# Axial interference in a gate-all-around charge-trap string

Charge stored in one cell of a vertical string shifts the electrostatic potential inside its neighbours. This page derives that shift on the string axis for a cylindrical model, first with radial modes and then with a Fourier transform along the string.

## Model and result

Use cylindrical coordinates $(r,z)$, with $z$ along the string. The model has these premises:

- The gate is a continuous conducting wall at $r=R$, held at zero potential for all $z$.
- The region $r<R$ has one uniform absolute permittivity $\varepsilon$.
- The stored charge $Q$ is spread evenly over a thin ring of radius $a$ in the plane $z=0$, with $0<a<R$.
- There is no other charge inside the wall. In particular, the channel holds no mobile carriers that respond to $Q$.
- The potential $\varphi$ is finite on the axis and tends to zero as $|z|\to\infty$.

The charge density of the ring is

$$\rho(r,z)=\frac{Q}{2\pi a}\,\delta(r-a)\,\delta(z),$$

which gives $Q$ when integrated with the volume element $2\pi r\,dr\,dz$. The potential obeys Poisson's equation,

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\varphi}{\partial r}\right)+\frac{\partial^2\varphi}{\partial z^2}=-\frac{Q}{2\pi a\varepsilon}\,\delta(r-a)\,\delta(z),\qquad \varphi(R,z)=0 .$$

Let $J_0$ and $J_1$ be Bessel functions of the first kind, and let $j_1<j_2<\dots$ be the positive zeros of $J_0$. The result for $z\neq0$ is

$$\boxed{\;\varphi(0,z)=\frac{Q}{2\pi\varepsilon R}\sum_{n=1}^{\infty}B_n\,e^{-j_n|z|/R},\qquad B_n=\frac{J_0(j_na/R)}{j_n\,J_1(j_n)^2}\;}$$

Far from the ring the potential falls by a factor $e$ over the reach

$$\ell=\frac{R}{j_1},\qquad j_1=\;$$ 2.405.

## Route 1: radial modes

The idea is to expand the potential in functions of $r$ that vanish on the gate. Poisson's equation then becomes one ordinary differential equation in $z$ for each function.

**Step 1: the modes.** Put $\kappa_n=j_n/R$ and $u_n(r)=J_0(\kappa_n r)$. Each $u_n$ is finite at $r=0$, vanishes at $r=R$, and satisfies

$$(r u_n')'=-\kappa_n^2\,r\,u_n .$$

Multiply this equation by $u_m$, subtract the same expression with $n$ and $m$ exchanged, and integrate from 0 to $R$. The left side becomes the boundary term $[r(u_mu_n'-u_nu_m')]_0^R$. It vanishes at $r=0$ because of the factor $r$, and at $r=R$ because both modes vanish there. Hence

$$\int_0^R r\,u_n u_m\,dr=0\qquad(n\neq m).$$

**Step 2: the norm.** Write $u(x)=J_0(x)$, so that $(xu')'+xu=0$. Multiplication by $2xu'$ gives

$$\frac{d}{dx}(xu')^2+x^2\frac{d}{dx}u^2=0 .$$

Integrate from 0 to $j_n$, treating the second term by parts:

$$j_n^2u'(j_n)^2+j_n^2u(j_n)^2-2\int_0^{j_n}x\,u^2\,dx=0 .$$

Here $u(j_n)=0$ and $u'=-J_1$. With $x=\kappa_nr$ this becomes

$$\int_0^R r\,u_n^2\,dr=\frac{R^2}{2}J_1(j_n)^2 .$$

**Step 3: project Poisson's equation.** Define the mode amplitude

$$\varphi_n(z)=\int_0^R r\,u_n(r)\,\varphi(r,z)\,dr .$$

Multiply Poisson's equation by $r u_n$ and integrate over $r$. Two integrations by parts turn the radial term into

$$\int_0^R u_n\,\frac{\partial}{\partial r}\left(r\frac{\partial\varphi}{\partial r}\right)dr=\left[r\left(u_n\frac{\partial\varphi}{\partial r}-\varphi\,u_n'\right)\right]_0^R-\kappa_n^2\varphi_n .$$

The bracket is zero: at $r=R$ both $u_n$ and $\varphi$ vanish, and at $r=0$ the factor $r$ removes it. On the right side of Poisson's equation, the delta function sets $r=a$ and the factor $r$ cancels $1/a$. The result is

$$\varphi_n''-\kappa_n^2\varphi_n=-\frac{Q\,u_n(a)}{2\pi\varepsilon}\,\delta(z).$$

**Step 4: solve along the string.** Away from $z=0$ the solutions are $e^{\pm\kappa_nz}$. Decay on both sides and continuity at $z=0$ select $\varphi_n=A_ne^{-\kappa_n|z|}$. Its slope jumps by $-2\kappa_nA_n$ at the origin. The delta function requires a jump of $-Qu_n(a)/(2\pi\varepsilon)$, so

$$\varphi_n(z)=\frac{Q\,u_n(a)}{4\pi\varepsilon\kappa_n}\,e^{-\kappa_n|z|}.$$

**Step 5: reassemble.** For fixed $z\neq0$, the potential is a smooth function of $r$ that vanishes at $R$. Its Fourier–Bessel series therefore represents it for $0<r<R$, with coefficients equal to the amplitude divided by the norm:

$$\varphi(r,z)=\sum_n\frac{2\varphi_n(z)}{R^2J_1(j_n)^2}\,u_n(r)
=\frac{Q}{2\pi\varepsilon R}\sum_n\frac{J_0(j_na/R)\,J_0(j_nr/R)}{j_nJ_1(j_n)^2}\,e^{-j_n|z|/R}.$$

It remains to reach the axis. For large $n$, $j_nJ_1(j_n)^2\to2/\pi$, so the factors multiplying the exponentials are bounded. The exponentials then make the series converge uniformly in $r$. Its sum is continuous down to $r=0$, where $J_0(0)=1$, and this gives the boxed result.

## Route 2: Fourier transform along the string

This route treats the axial direction first. It solves the radial problem in closed form for each wavenumber and recovers the sum from the poles of that solution. It uses neither the orthogonality of the modes nor their norm.

**Step 1: transform.** Use the convention

$$\tilde\varphi(r,k)=\int_{-\infty}^{\infty}\varphi(r,z)\,e^{-ikz}\,dz,\qquad \varphi(r,z)=\frac1{2\pi}\int_{-\infty}^{\infty}\tilde\varphi(r,k)\,e^{ikz}\,dk .$$

Poisson's equation becomes

$$\frac1r\frac{d}{dr}\left(r\frac{d\tilde\varphi}{dr}\right)-k^2\tilde\varphi=-\frac{Q}{2\pi a\varepsilon}\,\delta(r-a).$$

It contains $k^2$, so $\tilde\varphi$ is even in $k$ and it suffices to solve for $k>0$.

**Step 2: match at the ring.** Away from $r=a$ the solutions are the modified Bessel functions $I_0(kr)$ and $K_0(kr)$. Inside the ring, finiteness on the axis selects $I_0(kr)$. Outside, the combination that vanishes on the gate is

$$D(r)=K_0(kr)I_0(kR)-I_0(kr)K_0(kR).$$

A form that is continuous at $r=a$ is

$$\tilde\varphi=C\,I_0(kr)D(a)\quad(r<a),\qquad \tilde\varphi=C\,I_0(ka)D(r)\quad(r>a).$$

Use $I_0'=I_1$ and $K_0'=-K_1$. The terms with $K_0(kR)$ cancel in the slope jump at $r=a$, which leaves

$$-C\,k\,I_0(kR)\,\bigl[I_0(ka)K_1(ka)+I_1(ka)K_0(ka)\bigr]=-\frac{C\,I_0(kR)}{a}.$$

The last step uses the Wronskian identity $I_0(x)K_1(x)+I_1(x)K_0(x)=1/x$. The source requires a jump of $-Q/(2\pi a\varepsilon)$, so $C=Q/[2\pi\varepsilon I_0(kR)]$. On the axis $I_0(0)=1$, and therefore

$$\tilde\varphi(0,k)=\frac{Q}{2\pi\varepsilon}\,g(k),\qquad g(k)=K_0(ka)-\frac{I_0(ka)K_0(kR)}{I_0(kR)} .$$

The first term of $g$ is the ring in unbounded space. The second is the response of the gate.

**Step 3: check the long-wave limit.** As $k\to0$, $g(k)\to\ln(R/a)$. The value $\tilde\varphi(0,0)$ is the integral of the ring potential over $z$. By superposition, it is also the axis potential of a long charged shell with charge $Q$ per unit length, multiplied by unit length. Gauss's law gives such a shell a field $Q/(2\pi\varepsilon r)$ per unit length between $a$ and $R$, whose integral is $Q\ln(R/a)/(2\pi\varepsilon)$. The two agree.

**Step 4: continue to complex $k$.** The function $K_0$ contains a logarithm:

$$K_0(x)=-\left[\ln(x/2)+\gamma\right]I_0(x)+h(x),$$

where $\gamma$ is Euler's constant and $h$ is an even entire function. In $D(a)=g(k)I_0(kR)$ the logarithms of $k$ cancel:

$$D(a)=\ln(R/a)\,I_0(ka)I_0(kR)+h(ka)I_0(kR)-h(kR)I_0(ka).$$

This is an even entire function of $k$. The singularities of $g$ can thus come from zeros of $I_0(kR)$ alone. Since $I_0(x)=J_0(ix)$ and the zeros of $J_0$ are real and simple, these zeros lie at $k=\pm ij_n/R$.

**Step 5: close the contour.** Take $z>0$ and write

$$\varphi(0,z)=\frac{Q}{4\pi^2\varepsilon}\int_{-\infty}^{\infty}g(k)\,e^{ikz}\,dk .$$

Close the path in the upper half-plane with semicircles $|k|R=X_N$, where $X_N=(N+\tfrac14)\pi$ and $N$ is a large integer. In the quadrant $0\le\arg x\le\pi/2$, with $x=kR$, the leading large-argument form is

$$I_0(x)\simeq\frac{e^{x}}{\sqrt{2\pi x}}\left(1+i\,e^{-2x}\right).$$

The bracket stays away from zero on the semicircles:

- Where $\mathrm{Re}\,x\ge1$, its modulus is at least $1-e^{-2}$.
- Where $0\le\mathrm{Re}\,x\le1$, $\mathrm{Im}\,x$ tends to $X_N$. Since $e^{-2iX_N}=-i$, the bracket tends to $1+e^{-2\,\mathrm{Re}\,x}$, which exceeds 1.

So $1/|I_0(kR)|$ is bounded by a constant times $|k|^{1/2}e^{-R\,\mathrm{Re}\,k}$. In the same quadrant $|K_0(x)|$ and $|I_0(x)|$ are bounded by constants times $|x|^{-1/2}e^{-\mathrm{Re}\,x}$ and $|x|^{-1/2}e^{\mathrm{Re}\,x}$. Both terms of $g$ are then of order $|k|^{-1/2}$ or smaller, because $a<2R$. The function $g$ is even, and real on the real axis, so $|g(-k^*)|=|g(k)|$ carries the bound to the other upper quadrant. By Jordan's lemma the semicircle contributes nothing as $N\to\infty$.

**Step 6: add the residues.** At $k=ij_n/R$ three values are needed:

- $I_0(ka)=J_0(j_na/R)$.
- $\dfrac{d}{dk}I_0(kR)=R\,I_1(ij_n)=iR\,J_1(j_n)$.
- $K_0(ij_n)=-\dfrac{1}{j_nJ_1(j_n)}$, from the Wronskian identity at $x=ij_n$, where $I_0=0$ and $I_1=iJ_1(j_n)$.

The first term of $g$ is regular at this point. The second gives

$$\operatorname{Res}g=-\frac{J_0(j_na/R)\,K_0(ij_n)}{iR\,J_1(j_n)}=\frac{J_0(j_na/R)}{iR\,j_nJ_1(j_n)^2}.$$

Multiply by $2\pi i\,e^{-j_nz/R}$, sum over $n$, and include the prefactor $Q/(4\pi^2\varepsilon)$. The boxed series follows for $z>0$. Because $g$ is even, $\varphi(0,-z)=\varphi(0,z)$, which replaces $z$ by $|z|$.

## Why the first zero sets the reach

Take the factor $e^{-j_1|z|/R}$ out of the series. The remaining terms with $n\ge2$ carry $e^{-(j_n-j_1)|z|/R}$ and bounded coefficients, so their sum tends to zero as $|z|\to\infty$. The first coefficient is positive, since $0<j_1a/R<j_1$ and $J_0$ is positive below its first zero. Therefore

$$\varphi(0,z)\;\to\;\frac{Q}{2\pi\varepsilon R}\,B_1\,e^{-|z|/\ell},\qquad \ell=\frac{R}{j_1},$$

in the sense that the ratio of the two sides tends to 1. The ring radius $a$ changes the amplitude of this tail and leaves its reach unchanged.

## What each route assumes

Both routes use all the premises listed at the top. They differ in the mathematics they need and in the place where each premise enters.

| Point | Route 1 | Route 2 |
|---|---|---|
| Grounded wall | Removes the boundary term in the projection | Fixes the combination $D(r)$ |
| Uniform permittivity | Makes the modes $J_0(\kappa_nr)$ | Makes the radial solutions $I_0$ and $K_0$ |
| Infinite string | Selects decaying exponentials in $z$ | Allows a Fourier transform in $z$ |
| Theorem relied on | Completeness of the Fourier–Bessel modes | Residue theorem and Jordan's lemma |
| Source of $J_1(j_n)^2$ | Norm of the mode | Slope of $I_0$ and the Wronskian |

Route 1 adapts directly to a string of finite length. Suppose grounded planes close the cylinder at $z=\pm L$. The modes and the projection stay the same, and the axial factor changes as

$$\frac{e^{-\kappa_n|z|}}{2\kappa_n}\;\longrightarrow\;\frac{\sinh[\kappa_n(L-|z|)]}{2\kappa_n\cosh(\kappa_nL)} .$$

The new factor vanishes at both planes and has the same unit slope jump at $z=0$. The continuous Fourier transform of Route 2 does not apply to this bounded interval as it stands.

Route 2 gives the potential as an integral before any poles are used:

$$\varphi(0,z)=\frac{Q}{2\pi^2\varepsilon}\int_0^\infty g(k)\cos(kz)\,dk .$$

This form also holds at $z=0$, because $g$ is finite at $k=0$ and decays exponentially for large real $k$. Evaluating it numerically gives a check of the series that needs no zeros of $J_0$.

## Worked string

Take a gate radius $R$ of 35 nm and a word-line pitch $P$ of 50 nm. The model parameters are assumed: a ring radius of 25 nm, a relative permittivity of 5, and 100 trapped electrons, so that $Q$ is negative. The observation point is the axis at the centre of the neighbouring cell, $z=P$.

The reach is 14.6 nm. One pitch multiplies the leading term by 0.0322. The first three terms of the series are:

| $n$ | $j_n$ | $B_n$ | Contribution at $z=P$ (mV) |
|---|---|---|---|
| 1 | 2.405 | 0.598 | −31.7 |
| 2 | 5.520 | −0.626 | 0.388 |
| 3 | 8.654 | 0.309 | −0.00218 |

The sum is −31.3 mV. The Fourier integral of Route 2, evaluated for the same inputs, gives −31.3 mV.

The magnitude of the axis potential, $|\varphi(0,z)|$, is plotted on a logarithmic scale against the distance $z$ from the ring, for the first six terms of the series and for the leading term alone, with $R=$ 35 nm, $a=$ 25 nm, a relative permittivity of 5 and 100 trapped electrons held fixed. Close to the ring the leading term alone is too large, and farther out the two curves merge into one straight line, the exponential tail with reach $\ell$. At the neighbouring cell the leading term exceeds the series by only 1.2 percent.

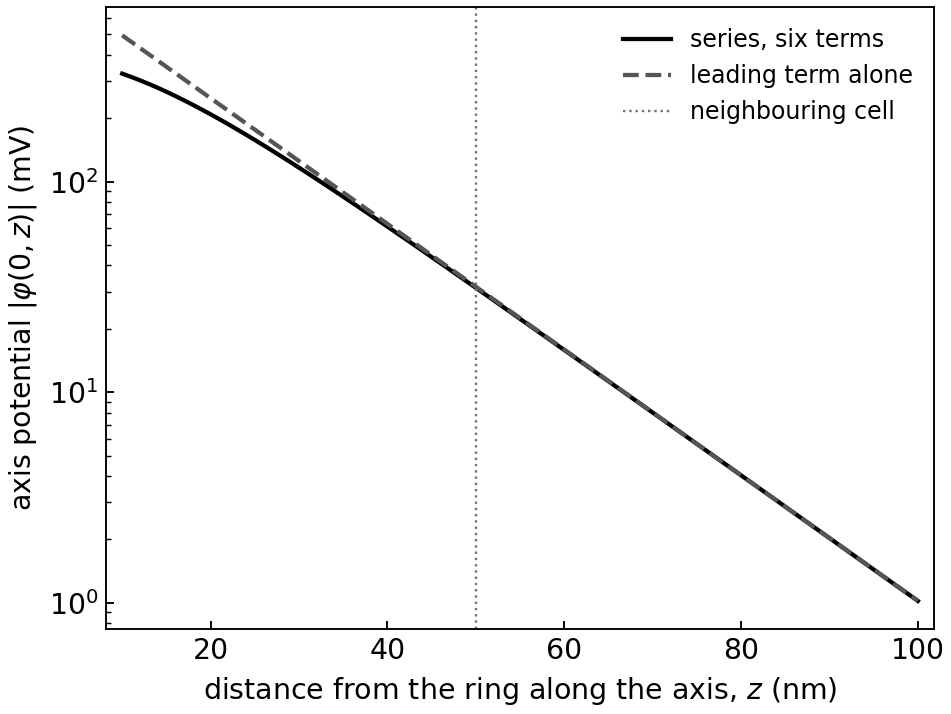

**As a gate voltage.** Raising the whole wall to a potential $V$ adds $V$ everywhere inside, because a constant satisfies Laplace's equation and the new wall condition. The wall must therefore rise by 31.3 mV to restore the potential at the observation point. If the cells on both sides carry the same charge, superposition doubles this to 62.7 mV.

**Effect of pitch.** Reducing the pitch by 5 nm, with all else fixed, multiplies the leading term by $e^{\Delta P/\ell}$, which is 1.41.

**Charge spread along the string.** Let the same charge fill a band of length $w$ evenly, centred on $z=0$. For an observer beyond the band, $z>w/2$, averaging each exponential over the band gives

$$\frac1w\int_{-w/2}^{w/2}e^{-\kappa_n(z-t)}\,dt=e^{-\kappa_nz}\,\frac{\sinh(\kappa_nw/2)}{\kappa_nw/2}.$$

The last factor exceeds 1, since $\sinh x>x$ for $x>0$: the near edge of the band gains more than the far edge loses. For an assumed band length of 30 nm, the leading term grows by the factor 1.19, and the full sum becomes −36.8 mV.